Dear colleague,

The valley splitting of an electron held by a field against one sharp silicon interface obeys, to leading order, E_v = |C| eF/k0. Here F is the field in the well, ±k0 are the positions of the two valleys along the growth axis, and C is a dimensionless factor from the Bloch functions. Neither the barrier height nor the mass appears. I derive this twice, first from a balance of forces and then from the quantisation condition.

THE MODEL

The axis z is normal to the interface. The barrier fills z < 0 and the silicon well fills z > 0. The charge of the electron is −e with e > 0, and the field vector points along +z, so the potential energy in the well rises as eFz and the electron is pushed against the barrier. The potential energy is

U(z) = U0 for z < 0,
U(z) = eFz for z > 0.

The barrier is kept flat so that the ground state is bound. If the ramp continued to z → −∞, the potential energy would fall without limit and no bound state would exist.

The longitudinal mass m is the same on both sides, so the envelope and its first derivative are continuous at z = 0. The interface is flat, and the lateral confinement of the dot is separable from the motion along z. The normalised lateral envelope then integrates to 1 in every matrix element below, and the problem is one-dimensional.

The electron state combines the two valleys:

Ψ = ψ₊(z) exp(ik0z) u₊(r) + ψ₋(z) exp(−ik0z) u₋(r).

The functions u₊ and u₋ have the period of the crystal, and the cell average of |u±|² is 1. I replace the product u₊* u₋ by its cell average C. The Cauchy–Schwarz inequality then gives |C| ≤ 1. The barrier step couples the valleys through the term

C U0 exp(−2ik0z) for z < 0,

which acts on ψ₋ in the equation for ψ₊. Its complex conjugate acts on ψ₊ in the equation for ψ₋. The ramp eFz also has a coupling term of this form; I leave it out of both derivations and calculate its size afterwards. Both derivations are carried to first order in C.

Without coupling, both valleys have the same real, normalised ground-state envelope ψ(z) and the same energy E, with 0 < E < U0. In the barrier

ψ(z) = ψ(0) exp(κz), κ = √(2m(U0 − E))/ħ.

I write ρ(z) = ψ(z)² for the density and P for the probability of finding the electron in the well.

FIRST DERIVATION: BALANCE OF FORCES

Step 1. The density at the interface. The envelope equation is

ψ″ = (2m/ħ²)(U − E)ψ.

Multiplying by 2ψ′ gives

d(ψ′²)/dz = (2m/ħ²)(U − E) dρ/dz.

Integrate this over the barrier, where U = U0 and where ψ and ψ′ vanish at z → −∞:

ψ′(0)² = (2m/ħ²)(U0 − E)ρ(0).

Integrate it next over the well, where ψ and ψ′ vanish at z → +∞. An integration by parts turns ∫ z ρ′ dz into −P, and ∫ ρ′ dz equals −ρ(0). Hence

−ψ′(0)² = (2m/ħ²)[Eρ(0) − eFP].

Since ψ′ is continuous and the mass is the same on both sides, adding the two lines removes ψ′(0) and E together:

U0 ρ(0) = eFP.

The left side is the mean force with which the step pushes the electron into the well. The right side is the mean force with which the field pushes it back. In a stationary state the two cancel. A higher barrier therefore has a proportionally smaller density at its edge, apart from the change in P.

Step 2. The probability P. The density in the barrier integrates to

1 − P = ρ(0)/(2κ).

Inserting ρ(0) = eFP/U0 and solving for P gives

P = 1/(1 + η), η = eF/(2κU0).

The number η compares the energy eF/(2κ), which the field would supply over the decay length of the barrier density, with the barrier height.

Step 3. The coupling between the valleys. The matrix element of the step between the two valley states is

Δ = C U0 ∫ ρ(z) exp(−2ik0z) dz, taken from −∞ to 0.

With ρ(z) = ρ(0) exp(2κz) the integral is elementary:

Δ = C U0 ρ(0) / [2(κ − ik0)].

Its modulus is

|Δ| = |C| U0 ρ(0) / [2√(κ² + k0²)].

Step 4. The splitting. In the space of the two degenerate valley states the Hamiltonian has E in both diagonal places, Δ in one off-diagonal place and Δ* in the other. Its eigenvalues are E + |Δ| and E − |Δ|, so the splitting is E_v = 2|Δ|. Inserting the force balance for U0 ρ(0) gives

E_v = |C| eF / [√(κ² + k0²) (1 + η)].

Step 5. The leading law. Let κ ≪ k0 and η ≪ 1. The root becomes k0, the last bracket becomes 1, and

E_v = |C| eF/k0.

The two conditions together read eF/(2U0) ≪ κ ≪ k0. Barrier height and mass enter the formula of Step 4 through κ and η, and both of these drop out in this limit. The first correction from the decay constant follows from expanding the root: it lowers E_v by the fraction κ²/(2k0²). The first correction from η lowers it by the fraction η.

SECOND DERIVATION: THE QUANTISATION CONDITION

This route uses no normalised density, no mean force and no matrix element between bound states. It finds how the coupling changes the boundary condition that the barrier imposes on the well, and then how the energy levels respond.

Step 1. The barrier as a boundary condition. Collect the two envelopes in a column Φ = (ψ₊, ψ₋). In the barrier they obey

Φ″ = [κ² + W(z)]Φ.

The matrix W has zeros on its diagonal. Its upper right element is

W₊₋ = (2mU0/ħ²) C exp(−2ik0z),

and its lower left element is the complex conjugate. Define a matrix Λ(z) by the requirement that Φ′ = ΛΦ for every solution that decays towards z → −∞. Differentiating once more gives Φ″ = (Λ′ + Λ²)Φ, and therefore

Λ′ + Λ² = κ² + W.

Without coupling the decaying solutions are proportional to exp(κz), and Λ is κ times the unit matrix. To first order in C write Λ = κ + L. Since κ multiplies the unit matrix, it commutes with L, and the terms of first order give

L′ + 2κL = W.

A solution is found by giving L₊₋ the same oscillation as W₊₋:

L₊₋(z) = (2mU0/ħ²) C exp(−2ik0z) / [2(κ − ik0)].

Differentiation multiplies this by −2ik0, and adding 2κL₊₋ restores W₊₋. The general solution contains a further term proportional to exp(−2κz). In Φ this term would produce a part proportional to exp(−κz), which grows towards z → −∞, so its coefficient is zero.

At z = 0 the matrix L is Hermitian with zeros on its diagonal. Its eigenvalues are +g and −g, where

g = |L₊₋(0)| = mU0|C| / [ħ²√(κ² + k0²)].

The barrier thus offers two logarithmic derivatives, κ + g and κ − g, one for each combination of valleys.

Step 2. The solution in the well. Define the length ℓ and two pure numbers by

ℓ = (ħ²/(2meF))^(1/3), ε = E/(eFℓ), u = U0/(eFℓ).

The definition of ℓ is equivalent to ħ²/(2mℓ²) = eFℓ. With s = z/ℓ, each component of Φ obeys

d²Φ/ds² = (s − ε)Φ.

The solution that vanishes at large s is the Airy function, so Φ = Ai(s − ε) v with a constant column v.

Step 3. Matching. Continuity of Φ and Φ′ at z = 0 requires Λ(0)v = [Ai′(−ε)/(ℓ Ai(−ε))] v. The column v is therefore an eigenvector of L(0). With y(ξ) = Ai′(ξ)/Ai(ξ) the condition on the energy is

y(−ε) = ℓ(κ ± g).

For g = 0 this fixes the energy common to both valleys.

Step 4. The response of the level. The Airy equation Ai″ = ξAi gives

y′ = ξ − y².

At the uncoupled level ξ = −ε and y = κℓ. The definition of κ gives κ²ℓ² = u − ε, so

y′(−ε) = −ε − (u − ε) = −u.

The energy variable has cancelled, and the barrier height remains. Now let the coupling change ε to ε + δ. The left side of the matching condition changes by −y′(−ε)δ = uδ. On the right side, ℓκ = √(u − ε) changes by −δ/(2κℓ), and the coupling adds ±ℓg. The change of g with energy, multiplied by δ, is of second order in C. Thus

uδ = −δ/(2κℓ) ± ℓg,

which is solved by

δ = ±ℓg / [u + 1/(2κℓ)].

Step 5. The splitting. The energy shift is eFℓδ. The definitions of u and η give 1/(2κℓu) = eF/(2κU0) = η, and eFℓ³ = ħ²/(2m). The shift becomes

eFℓδ = ±(eF/U0)(ħ²/(2m)) g / (1 + η).

Inserting g cancels both m and U0 from the prefactor:

eFℓδ = ±|C| eF / [2√(κ² + k0²)(1 + η)].

The difference between the upper and the lower sign is

E_v = |C| eF / [√(κ² + k0²)(1 + η)].

This is the formula of the first derivation. For κ ≪ k0 and η ≪ 1 it reduces to E_v = |C| eF/k0.

NUMBERS FOR YOUR DOT

Take a model silicon well beside a silicon–germanium barrier with a germanium fraction of 0.3, at F = 2 × 10⁶ V/m. The composition enters the model through the barrier height. I assume U0 = 150 meV, m = 0.9 free-electron masses and k0 = 10 nm⁻¹. What follows are results of this model.

The leading law gives

E_v/|C| = eF/k0 = 0.200 meV.

For the formula with both corrections one needs the uncoupled level. The length is ℓ = 2.77 nm, and the lowest root of the matching condition is ε = 2.14. This gives

E = 11.9 meV,
κ = 1.81 nm⁻¹,
κ/k0 = 0.181,
η = 0.0037.

The full formula then yields E_v/|C| = 0.196 meV, which is 98.0 percent of the leading value.

You can see the weak dependence on the barrier by changing one assumed parameter at a time:

Barrier raised to 300 meV, mass unchanged: E_v/|C| = 0.193 meV.
Mass reduced to 0.45 free-electron masses, barrier at its first value: E_v/|C| = 0.197 meV.

Doubling the barrier and halving the mass each change the splitting by less than 5 percent.

Step 5 of the first derivation reduces the full formula to the leading law, and the plot compares the two as the barrier height varies, with F = 2 × 10⁶ V/m and k0 = 10 nm⁻¹ held fixed, for masses of 0.9 and 0.45 free-electron masses. Each full curve comes closest to the leading law at intermediate barriers. It falls away at low barriers, where η grows, and at high barriers, where κ/k0 grows.

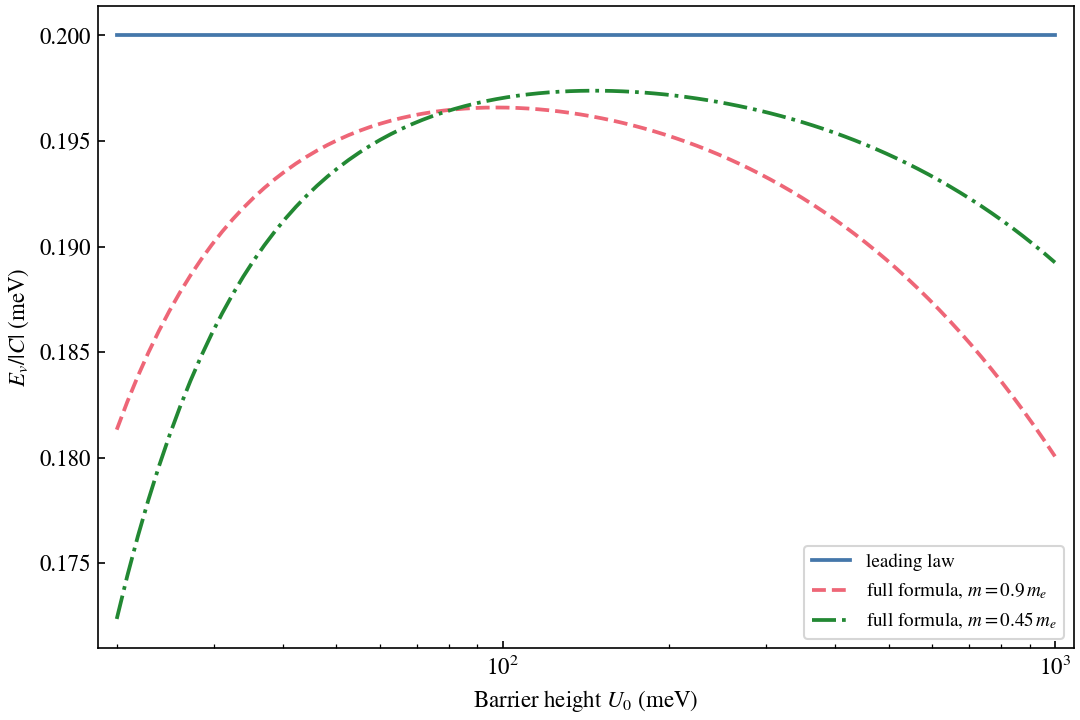

To turn these values into a splitting you need |C|. With an assumed |C| = 0.3 the leading law gives E_v = 0.0600 meV, or E_v/kB = 0.696 K.

The coupling through the ramp can now be calculated. Its matrix element is C eF ∫ zρ(z) exp(−2ik0z) dz over the well. For the parameters above, its modulus is 6.9 × 10⁻⁴ times that of the step. By the triangle inequality, including it changes |Δ|, and with it E_v, by at most this fraction.

The law also has a reading in terms of length. E_v is the energy eFd gained over the distance d = |C|/k0, which for |C| = 1 is 0.100 nm. If you measure E_v against F under the premises of the leading law, the slope divided by e is this distance. The slope therefore fixes the ratio |C|/k0, and it does not fix |C| and k0 separately.

WHAT EACH ROUTE ASSUMES

Both routes assume a flat, abrupt step, equal masses, two valleys, a valley coupling carried by the step, and first order in C. Both reach the leading law under eF/(2U0) ≪ κ ≪ k0. They use the field and the masses in different ways.

The force route needs a bound, normalisable state, but it does not need the Airy function. Replace the ramp eFz by another well potential V(z) with V(0) = 0 that still binds the electron. The integration by parts in its Step 1 then gives

U0 ρ(0) = ∫ V′(z)ρ(z) dz, taken over the well.

The right side is the mean slope of the well potential, weighted with the density. Steps 3 and 4 stay as they are, so for κ ≪ k0 the splitting is |C|/k0 times this mean slope. For a uniform field the mean slope is eFP, which returns the linear law.

The matching route needs the uniform field, because its Step 2 uses the Airy equation. In return it needs no normalisation integral. It also shows where the valleys meet: in the barrier, through two different boundary conditions for the same well.

Equal masses enter the force route when ψ′(0) is eliminated. Let the masses be m_b in the barrier and m_w in the well, and let ψ and ψ′/m be continuous. The two integrals of Step 1 then combine to

eFP = Eρ(0) + (m_w/m_b)(U0 − E)ρ(0).

For m_b = m_w the energy E cancels and the force balance returns. For E ≪ U0 the combination gives U0 ρ(0) = (m_b/m_w) eFP, and the leading splitting acquires the factor m_b/m_w. Independence of the mass therefore means independence of the common mass m.

In the matching route the same premise enters when Φ′ is made continuous. It lets κ²ℓ² = u − ε hold with a single mass, and this is what cancels ε in Step 4.

The factor C rests on replacing u₊* u₋ by its cell average. Suppose instead that this product is a finite sum of terms C_G exp(iGz), with G = 0 giving C. Each term contributes to Δ the integral

∫ exp[2κz − i(2k0 − G)z] dz = 1/[2κ − i(2k0 − G)], taken from −∞ to 0.

If κ is much smaller than every |k0 − G/2|, the sum has the form of the single term with C replaced by

C_eff = Σ C_G · 2k0/(2k0 − G).

The force balance is unchanged, so the splitting is |C_eff| eF/k0. It remains linear in the field, and the measured slope then gives |C_eff|/k0.